SOLUTION KEY: INTERNAL STRAIN AND THE SHEAR POTENTIAL d WHEN Γ7 IS CLOSE

Question

In a diamond-type crystal the shear deformation potential of the Γ8 valence level is d = d′ − ζd_o/4, where the second term comes from the relative displacement of the two sublattices. The derivation treats Γ8 as isolated from the spin-orbit split-off level Γ7.
(a) Show where this assumption enters.
(b) Drop it and derive the first correction to the internal-strain term.
(c) Evaluate the correction for a model of silicon with ζ = 0.54.

Conventions and premises

Energies are electron energies, and e_ij are tensor strains. The lattice constant is a₀. One atom sits at the origin and the second at (a₀/4)(1,1,1). The vector u is the displacement of the second atom relative to the first, beyond what the uniform strain gives:

u_x = −ζ(a₀/2)e_yz, and cyclic.

The test shear is e_yz = e_zx = e_xy = e with zero diagonal strain, so positive e stretches the crystal along [111]. The number m is the angular momentum component along [111], and the signed splitting is

w = E(|m| = 1/2) − E(|m| = 3/2), both levels originating from Γ8.

To first order in e, w = 2√3 d e defines d. With the uniform strain switched off, a displacement of length u along +[111] gives w = d_o u/a₀ to first order in u; this defines d_o. The potential d′ is the value of d at u = 0.

Strain and displacement act linearly, and on the orbital part of the states alone. The valence triplet X, Y, Z with spin is the whole basis, and its spin-orbit splitting Δ does not depend on strain.

Check on the sign of u: in units of (a₀/4)², the squared length of the [111] bond exceeds that of each other bond by 16(1 − ζ)e to first order. Hence ζ = 1 keeps the four bonds equal.

(a) Where the assumption enters

Step 1. The component u_x transforms as yz, as does e_yz. Both therefore enter the same orbital matrix element:

⟨Y|H|Z⟩ = √3 d′ e_yz + (√3 d_o/2a₀) u_x.

The second coefficient follows from the definition of d_o: a displacement u along [111] has u_x = u/√3, and twice the resulting matrix element must equal d_o u/a₀.

Step 2. Insert u_x:

⟨Y|H|Z⟩ = √3 (d′ − ζd_o/4) e_yz = √3 d e_yz.

A diagonal strain keeps the twofold axes along x, y and z through each atom. No vector u is compatible with all three, so the potentials a and b receive no internal term.

Step 3. For the test shear all three off-diagonal elements equal G = √3 d e. The orbital state along [111] has energy 2G, and the two states with orbital momentum ±1 along [111] have energy −G. Projected on Γ8, this gives E(3/2) = −G and E(1/2) = +G, so w = 2G.

The assumption enters in Step 3, at the projection. The relation for d in Step 2 does not need it. What needs it is the reading of a measured splitting as 2√3 e times a sum of two independent terms.

(b) The first correction

Step 4. Put the unstrained Γ8 at zero and Γ7 at −Δ. The states with m = 1/2 are

|8⟩ = √(2/3)|0↑⟩ + √(1/3)|1↓⟩
|7⟩ = √(1/3)|0↑⟩ − √(2/3)|1↓⟩,

where 0 and 1 are orbital momenta along [111]. With the orbital energies 2G and −G,

⟨8|H|8⟩ = (2/3)(2G) + (1/3)(−G) = G
⟨7|H|7⟩ = −Δ + (1/3)(2G) + (2/3)(−G) = −Δ
⟨8|H|7⟩ = (√2/3)(2G + G) = √2 G.

The states with m = 3/2 have no partner in Γ7 and stay at −G.

Step 5. The upper root of the two-level problem is

E(1/2) = [G − Δ + √((Δ + G)² + 8G²)]/2.

Subtracting E(3/2) = −G gives

w = [3G − Δ + √((Δ + G)² + 8G²)]/2.

For |G| ≪ Δ the expansion is

w = 2G + 2G²/Δ + terms of order G³/Δ².

The second term is the repulsion of the |m| = 1/2 level by Γ7.

Step 6. Isolate the part due to the internal displacement. Let G′ = √3 d′ e be the value of G with u held at zero. Then

w(G) − w(G′) = 2(G − G′) + 2(G² − G′²)/Δ = 2(G − G′)[1 + (G + G′)/Δ].

Dividing by 2√3 e gives the internal term as read from the splitting:

δd = −(ζd_o/4)[1 + κ], with κ = √3 e (2d′ − ζd_o/4)/Δ.

This is the required correction. It contains d′, so beyond first order the internal and uniform parts no longer add independently. It is odd in e and vanishes as e → 0, where the original result is recovered.

(c) Size for the silicon model

Data: ζ = 0.54 and e = 0.0005 are given. The spin-orbit splitting is Δ = 0.044 eV (300 K, compiled value, Ioffe Institute NSM archive). The potentials d′ = −1 eV and d_o = 30 eV are assumed, so the results below belong to the model.

Step 7. Without the correction:

−ζd_o/4 = −4.05 eV
d = −5.05 eV
G = −4.37 meV
G′ = −0.866 meV.

Step 8. The first correction is

κ = (G + G′)/Δ = −11.9 %.

The internal term read from the splitting therefore changes from −4.05 eV to −3.57 eV. Its magnitude falls because G is negative here: the |m| = 1/2 level lies below the |m| = 3/2 level, and Γ7 pushes it back up.

Step 9. Check against the square-root formula of Step 5, used for both G and G′:

Shear | first correction | from the full root
+e | −11.9 % | −12.9 %
−e | 11.9 % | 10.6 %
mean of ±e | 0 % | −1.16 %

For either sign of shear the two columns differ by less than 2 percentage points. Taking half the difference of the splittings at +e and −e cancels κ, as its odd dependence on e requires.

The full-root curve touches the straight line of the first correction at e = 0 and falls below it for both signs of shear, much further at the negative end. Plotted against e is the relative correction to the internal term, with ζ = 0.54, Δ = 0.044 eV, d′ = −1 eV and d_o = 30 eV held fixed.

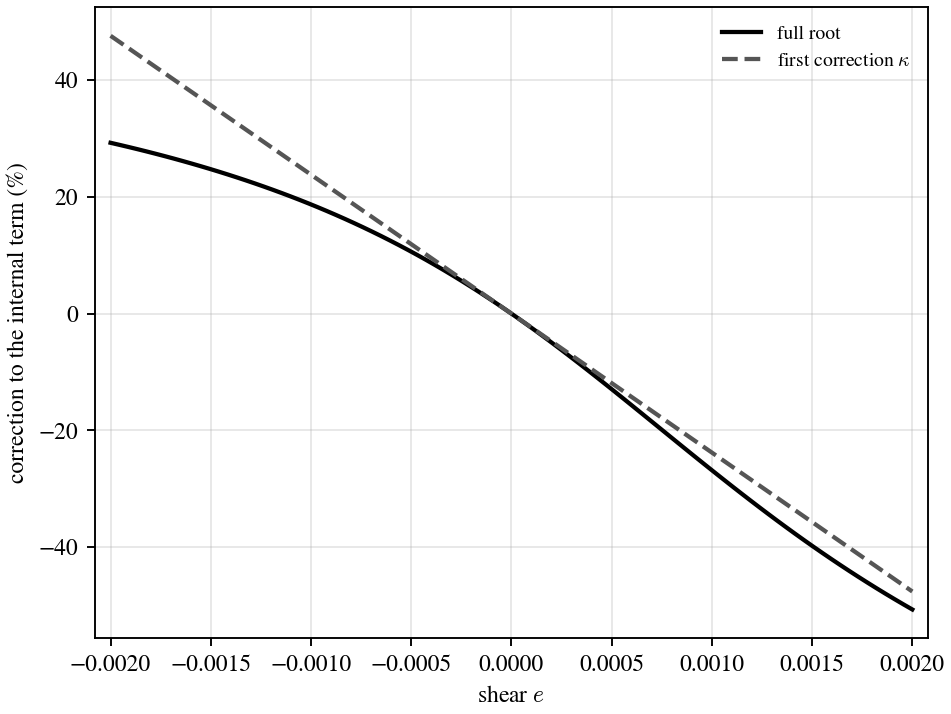

Step 10. Since κ is proportional to e, its magnitude reaches 1 % at

e = Δ/(100√3 |2d′ − ζd_o/4|) = 4.20 × 10⁻⁵.

Final answer

With Γ7 included, the internal-strain term read from the splitting is −(ζd_o/4)[1 + √3 e(2d′ − ζd_o/4)/Δ] to first order in e. For the silicon model at e = 0.0005 the correction is −11.9 % of the internal term.